\section{Lithium plating onset current in a porous anode}

While a lithium cell charges, lithium ions leave the electrolyte and enter the active material of the anode. If the electrode potential falls low enough, the same ions can instead deposit as lithium metal, which is called plating. This tutorial derives the charging current density at which plating first becomes thermodynamically allowed in a porous anode. The result is
\begin{equation}
I_{\mathrm{plate}}=\frac{\kappa\,\nu\tanh\nu}{L}\,U_n ,\qquad
\nu=L\sqrt{\frac{a}{\kappa R_{\mathrm{ct}}}} ,
\end{equation}
with symbols defined below.

\subsection{Geometry, symbols and signs}

The anode is a porous layer of thickness $L$. Its solid part conducts electrons and its pores, filled with electrolyte, conduct ions. The coordinate $x$ runs from the separator at $x=0$ to the metal current collector at $x=L$. All quantities are averages over volumes that contain many pores, and they vary with $x$ alone.

\begin{itemize}
\item $I>0$ is the charging current per unit area of the electrode face.
\item $i_e(x)$ and $i_s(x)$ are the current densities in the electrolyte and in the solid, per unit face area, positive toward the collector.
\item $\kappa$ and $\sigma$ are the effective conductivities of the pore network and of the solid network.
\item $a$ is the area of internal interface per unit electrode volume.
\item $i_n$ is the current density through that interface, per unit interface area, positive from solid to electrolyte. Lithium insertion therefore has $i_n<0$.
\item $R_{\mathrm{ct}}$ is the charge-transfer resistance times the interface area, in $\Omega\,\mathrm{cm^2}$ of internal interface.
\end{itemize}

The potential $\phi_s$ is that of the solid. The potential $\phi_e(x)$ is the reading of a lithium metal reference electrode placed in the electrolyte at $x$. Their difference,
\begin{equation}
E(x)=\phi_s-\phi_e(x),
\end{equation}
is the local electrode potential against lithium. The insertion reaction is in equilibrium when $E=U_n$, where $U_n>0$ is the equilibrium potential of the anode material against lithium. The overpotential is the departure from this equilibrium:
\begin{equation}
\eta(x)=E(x)-U_n .
\end{equation}

\subsection{Premises}

\begin{enumerate}
\item The coefficients $\kappa$, $\sigma$, $a$ and $R_{\mathrm{ct}}$ are constant across the layer.
\item The salt concentration is uniform, so the electrolyte obeys Ohm's law, $i_e=-\kappa\,d\phi_e/dx$.
\item The solid conducts far better than the pores. The calculation takes the limit $\sigma/\kappa\to\infty$.
\item The state of charge is uniform at the instant considered, so $U_n$ has one value throughout the layer.
\item The insertion kinetics is linear, $i_n=\eta/R_{\mathrm{ct}}$, over the whole range $-U_n\le\eta\le0$.
\item Charging of the interface capacitance is left out, and insertion carries all of the interface current up to the onset of plating.
\item No surface film takes up part of $E$, so insertion and plating experience the same potential difference.
\end{enumerate}

\subsection{Step 1: when plating is allowed}

Plating is the reaction
\begin{equation}
\mathrm{Li^+}+\mathrm{e^-}\longrightarrow\mathrm{Li},
\end{equation}
with the ion taken from the electrolyte, the electron taken from the solid, and the product taken as bulk lithium metal.

By the definition of $\phi_e$, this reaction is in equilibrium at $\phi_s=\phi_e$. Lowering $\phi_s$ by an amount $\delta$ raises the energy of an electron in the solid by $q\delta$, where $q$ is the elementary charge. The electron is a reactant, so the Gibbs energy change of the reaction falls by $q\delta$. Per deposited atom,
\begin{equation}
\Delta g=q\,(\phi_s-\phi_e)=qE .
\end{equation}
A reaction may proceed spontaneously when its Gibbs energy change is negative. Plating is therefore allowed where
\begin{equation}
E(x)=U_n+\eta(x)<0 .
\end{equation}
The onset is reached when the lowest value of $E$ in the layer equals zero. The remaining task is to find where $\eta$ is most negative and how that value depends on $I$.

\subsection{Step 2: the equation for the overpotential}

Charge that leaves the solid through the interface enters the electrolyte. A slice of thickness $dx$ and unit face area contains the interface area $a\,dx$, so
\begin{equation}
\frac{di_e}{dx}=a\,i_n .
\end{equation}
The total current is the same at each $x$, which gives $i_s=I-i_e$.

Since $U_n$ is uniform, the gradient of $\eta$ is the gradient of $\phi_s-\phi_e$. Ohm's law in both networks gives
\begin{equation}
\frac{d\eta}{dx}=\frac{i_e}{\kappa}-\frac{I-i_e}{\sigma}.
\end{equation}
In the limit $\sigma/\kappa\to\infty$ the second term drops out, the solid is an equipotential, and
\begin{equation}
\frac{d\eta}{dx}=\frac{i_e}{\kappa}.
\end{equation}
Differentiating once more, then inserting charge conservation and the linear kinetics, yields
\begin{equation}
\frac{d^2\eta}{dx^2}=\frac{a}{\kappa R_{\mathrm{ct}}}\,\eta=m^2\eta ,
\qquad m=\sqrt{\frac{a}{\kappa R_{\mathrm{ct}}}} .
\end{equation}

Two boundary conditions complete the problem. At the separator the solid network ends, so the electrolyte carries the full current and $i_e(0)=I$. The collector passes no ions, so $i_e(L)=0$. In terms of the overpotential,
\begin{equation}
\left.\frac{d\eta}{dx}\right|_{x=0}=\frac{I}{\kappa},\qquad
\left.\frac{d\eta}{dx}\right|_{x=L}=0 .
\end{equation}

\subsection{Step 3: the solution and its peak}

The general solution, written from the collector side, is
\begin{equation}
\eta(x)=A\cosh[m(L-x)]+B\sinh[m(L-x)] .
\end{equation}
Its slope at $x=L$ is $-mB$, so the collector condition requires $B=0$. Its slope at $x=0$ is then $-mA\sinh(mL)$, and the separator condition gives
\begin{equation}
A=-\frac{I}{\kappa m\sinh(mL)} .
\end{equation}
With the dimensionless thickness $\nu=mL$, the overpotential is
\begin{equation}
\eta(x)=-\frac{IL}{\kappa\nu}\,
\frac{\cosh[\nu(1-x/L)]}{\sinh\nu} .
\end{equation}
The minus sign states that charging drives the anode below its equilibrium potential.

The hyperbolic cosine increases with its argument when the argument is positive. Here the argument falls from $\nu$ at the separator to zero at the collector. The magnitude of $\eta$ is therefore largest at the separator:
\begin{equation}
|\eta|_{\max}=|\eta(0)|=\frac{IL\coth\nu}{\kappa\nu} .
\end{equation}

The parameter $\nu$ compares two resistances, each referred to the electrode face. The pore network has the resistance $L/\kappa$ from end to end. The internal interface, taken as a whole, has the resistance $R_{\mathrm{ct}}/(aL)$. Their ratio is
\begin{equation}
\frac{L/\kappa}{R_{\mathrm{ct}}/(aL)}=\frac{aL^2}{\kappa R_{\mathrm{ct}}}=\nu^2 .
\end{equation}

\subsection{Step 4: the onset current}

The lowest electrode potential in the layer is
\begin{equation}
E(0)=U_n-I R_{\mathrm{eff}},\qquad
R_{\mathrm{eff}}=\frac{L\coth\nu}{\kappa\nu} .
\end{equation}
It falls linearly with current and reaches zero at $I=U_n/R_{\mathrm{eff}}$. Since $1/\coth\nu=\tanh\nu$, this is
\begin{equation}
I_{\mathrm{plate}}=\frac{\kappa\,\nu\tanh\nu}{L}\,U_n .
\end{equation}
Below this current $E$ is positive throughout the layer. Above it, insertion alone could carry the current only with $E(0)<0$, so plating is allowed at the separator side.

\subsection{Thickness dependence}

Because $\kappa\nu/L=\kappa m=\sqrt{\kappa a/R_{\mathrm{ct}}}$, the onset current can also be written as
\begin{equation}
I_{\mathrm{plate}}=I_{\mathrm{sat}}\tanh\nu ,\qquad
I_{\mathrm{sat}}=U_n\sqrt{\frac{\kappa a}{R_{\mathrm{ct}}}} .
\end{equation}
The prefactor does not contain $L$. Two limits follow.

\textbf{Thin layer.} For $\nu\to0$, $\tanh\nu$ approaches $\nu$, and
\begin{equation}
I_{\mathrm{plate}}\to\frac{aL}{R_{\mathrm{ct}}}\,U_n .
\end{equation}
The whole interface works at the same overpotential, and the onset current grows in proportion to thickness.

\textbf{Thick layer.} For $\nu\to\infty$ at fixed $\kappa$, $a$ and $R_{\mathrm{ct}}$, $\tanh\nu$ approaches 1 and the onset current saturates at $I_{\mathrm{sat}}$. The reaction is then concentrated within a few lengths
\begin{equation}
\lambda=\frac1m=\sqrt{\frac{\kappa R_{\mathrm{ct}}}{a}}
\end{equation}
of the separator, so material added at the collector side carries little of the current.

For $\nu>0$, $\tanh\nu$ is smaller than both $\nu$ and 1. The two limiting expressions are therefore upper bounds on $I_{\mathrm{plate}}$ at any thickness.

The onset current first follows the thin-layer line, then bends away from it and levels off toward the thick-layer limit. The plot shows $I_{\mathrm{plate}}/I_{\mathrm{sat}}$ against $\nu=L/\lambda$, where only $L$ varies and $\kappa$, $a$, $R_{\mathrm{ct}}$ and $U_n$ are held fixed. The two limits cross at $L=\lambda$, where the full result lies clearly below both.

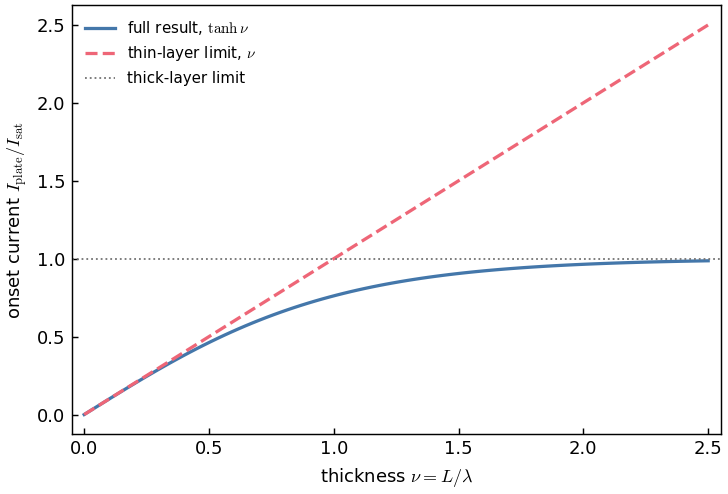

A thicker layer also stores more charge. If the stored charge per face area is proportional to $L$, the onset current divided by that charge is proportional to $\tanh\nu/\nu$. Its derivative is
\begin{equation}
\frac{d}{d\nu}\,\frac{\tanh\nu}{\nu}
=\frac{2\nu-\sinh2\nu}{2\nu^2\cosh^2\nu}<0 ,
\end{equation}
because $\sinh2\nu>2\nu$. Thickening the layer thus raises the permitted current but lowers the permitted charging rate relative to capacity.

\subsection{Sensitivity to the design parameters}

Logarithmic derivatives give the percentage change of $I_{\mathrm{plate}}$ per small percentage change of a parameter. From
\begin{equation}
\frac{d\ln\tanh\nu}{d\ln\nu}=\frac{2\nu}{\sinh2\nu}
\end{equation}
and the dependence of $I_{\mathrm{sat}}$ and $\nu$ on the parameters,
\begin{align}
\frac{\partial\ln I_{\mathrm{plate}}}{\partial\ln L}&=\frac{2\nu}{\sinh2\nu},\\
\frac{\partial\ln I_{\mathrm{plate}}}{\partial\ln\kappa}&=\frac12-\frac{\nu}{\sinh2\nu},\\
\frac{\partial\ln I_{\mathrm{plate}}}{\partial\ln a}&=\frac12+\frac{\nu}{\sinh2\nu}.
\end{align}
The exponent for $R_{\mathrm{ct}}$ is the negative of the one for $a$, since the two enter only as $a/R_{\mathrm{ct}}$. The exponent for $U_n$ is 1.

\subsection{A lower bound for steeper kinetics}

At the onset the overpotential at the separator has the magnitude $U_n$. For an anode with a large $U_n$, the linear law must therefore hold over a wide range. The following argument shows what happens if the interface conducts better than the linear law says.

Let $u=-\eta$, and let the insertion current density be $N(u)$, a continuous function with the sign of $u$ that satisfies $N(u)\ge u/R_{\mathrm{ct}}$ for $u\ge0$. The other premises stay the same, so
\begin{equation}
u''=\frac{a}{\kappa}N(u),\qquad u'(L)=0 .
\end{equation}
Since $(uu')'=u'^2+uu''\ge0$ and $uu'$ vanishes at $x=L$, $uu'\le0$ in the layer. Hence $u^2$ does not increase with $x$. It follows that $u$ is largest at the separator and, starting from a positive value, cannot become negative. The onset condition is again $u(0)=U_n$. Call the corresponding current $I_N=-\kappa u'(0)$.

The linear law gives at its own onset the profile
\begin{equation}
v(x)=U_n\frac{\cosh[m(L-x)]}{\cosh(mL)},\qquad v''=m^2v ,
\end{equation}
with $I_{\mathrm{plate}}=-\kappa v'(0)$. Integration by parts yields
\begin{equation}
\int_0^L(vu''-uv'')\,dx=\bigl[vu'-uv'\bigr]_0^L
=\frac{U_n}{\kappa}\,(I_N-I_{\mathrm{plate}}) .
\end{equation}
The left side equals
\begin{equation}
\frac{a}{\kappa}\int_0^L v\left[N(u)-\frac{u}{R_{\mathrm{ct}}}\right]dx\ge0 ,
\end{equation}
so $I_N\ge I_{\mathrm{plate}}$. The linear result is a lower bound for each such law.

The symmetric Butler--Volmer law is an example. With the same slope at zero overpotential, it reads
\begin{equation}
N(u)=\frac{2k_BT}{qR_{\mathrm{ct}}}\sinh\frac{qu}{2k_BT} ,
\end{equation}
and $\sinh y\ge y$ for $y\ge0$ gives $N(u)\ge u/R_{\mathrm{ct}}$.

\subsection{Numerical illustration: a Li$_4$Ti$_5$O$_{12}$ anode}

Consider a model anode of Li$_4$Ti$_5$O$_{12}$ with an assumed equilibrium potential of 1.55 V against lithium. The remaining parameters are also assumed:

\begin{center}
\begin{tabular}{lll}
Assumed parameter & Value & Unit\\
\hline
Thickness $L$ & 80 & $\mu$m\\
Pore conductivity $\kappa$ & 0.3 & S/m\\
Interface area per volume $a$ & 10000 & cm$^{-1}$\\
Charge-transfer resistance $R_{\mathrm{ct}}$ & 100 & $\Omega\,$cm$^2$\\
\end{tabular}
\end{center}

The reaction length is $\lambda=$ 54.8 $\mu$m, which gives $\nu=$ 1.46 and $\tanh\nu=$ 0.898. The saturation current density is $I_{\mathrm{sat}}=$ 0.849 A/cm$^2$. The onset current density follows as
\begin{center}
$I_{\mathrm{plate}}=I_{\mathrm{sat}}\tanh\nu=$ 0.762 A/cm$^2$.
\end{center}

At an assumed charging current density of 0.01 A/cm$^2$, the effective resistance $R_{\mathrm{eff}}=$ 2.03 $\Omega\,$cm$^2$ produces a peak overpotential of magnitude 0.0203 V. The electrode potential at the separator is then 1.530 V against lithium, so plating is not allowed anywhere in the layer.

The role of $U_n$ appears when it alone is changed. A second model anode with an assumed equilibrium potential of 0.1 V and otherwise equal parameters has its onset at 0.0492 A/cm$^2$. The ratio of the two onset currents is $U_n$ divided by the second potential, or 15.5. The high equilibrium potential raises the plating threshold in proportion, but leaves it finite in this model.

The exponents at this value of $\nu$ are 0.316 for thickness, 0.342 for pore conductivity and 0.658 for interface area. Among these three parameters, the interface area has the largest effect per small percentage change.

The calculated onset assumes an ohmic interface up to an overpotential of magnitude $U_n$. At an assumed temperature of 300 K, the Butler--Volmer argument $qU_n/(2k_BT)$ would be 30.0, far above 1, so the linear law cannot be justified there as a small-argument expansion of the Butler--Volmer law. If the model interface follows that law with the same $R_{\mathrm{ct}}$ at zero overpotential, the comparison above makes 0.762 A/cm$^2$ a lower bound on the onset current density, with the other premises unchanged.